# Diffusion without a length scale

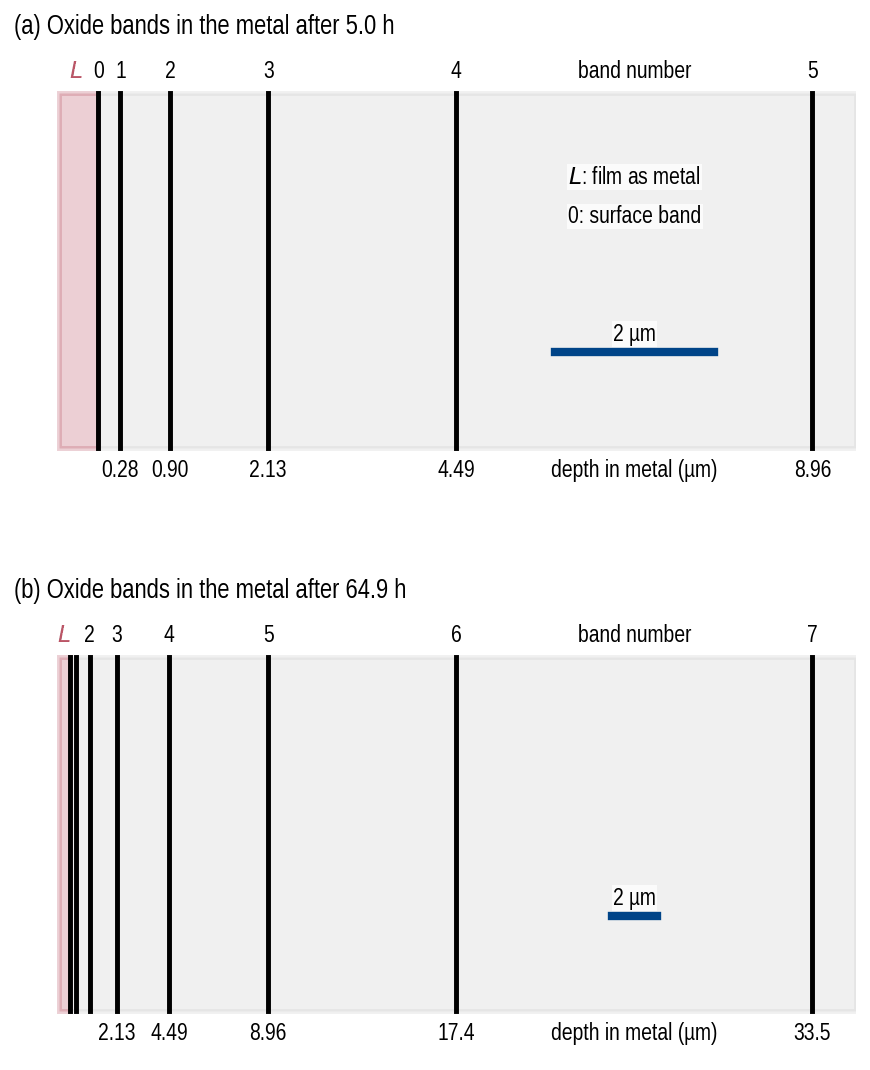

Oxygen enters an alloy through a surface film and meets a dissolved metal that it can oxidize. In this numerical model, new oxide nucleates wherever the product of the two concentrations reaches a fixed threshold. One might expect a threshold to set a regular spacing. The figure shows otherwise.

Compare the right-hand parts of the two panels. Bands 3, 4 and 5 in (a) stand almost exactly where 5, 6 and 7 stand in (b), yet the scale bar has shrunk. The later pattern is the earlier one, magnified.

To find the magnification, measure from the left edge of the pink strip. The strip replaces the film by metal of equal resistance to oxygen, with thickness $L=0.5$ µm. For the outermost bands,

$$\frac{33.5+0.5}{8.96+0.5}=3.59 .$$

The times differ by a factor $64.9/5.0=13.0$, whose square root is 3.61. Lengths have therefore grown as the square root of time, as diffusion demands. Since the magnification spans two band numbers, each new band lies about $\sqrt{3.59}=1.9$ times as far from the edge as the one before.

The reason is what the threshold lacks. It fixes a concentration product, not a distance. Diffusion equations keep their form when lengths are stretched by $q$ and times by $q^2$, so deep in the metal nothing can select a fixed spacing. This argument permits a geometric sequence but does not guarantee one; here the calculation settles into it.

Near the surface the match fails. Band 2 in (b) stands visibly to the left of band 0 in (a), because $L$ is a real length and does not stretch with the pattern.

The solute and threshold are model choices, and the bands are assumed to let oxygen through. If a band closed into a compact, blocking layer, the sequence could stop there.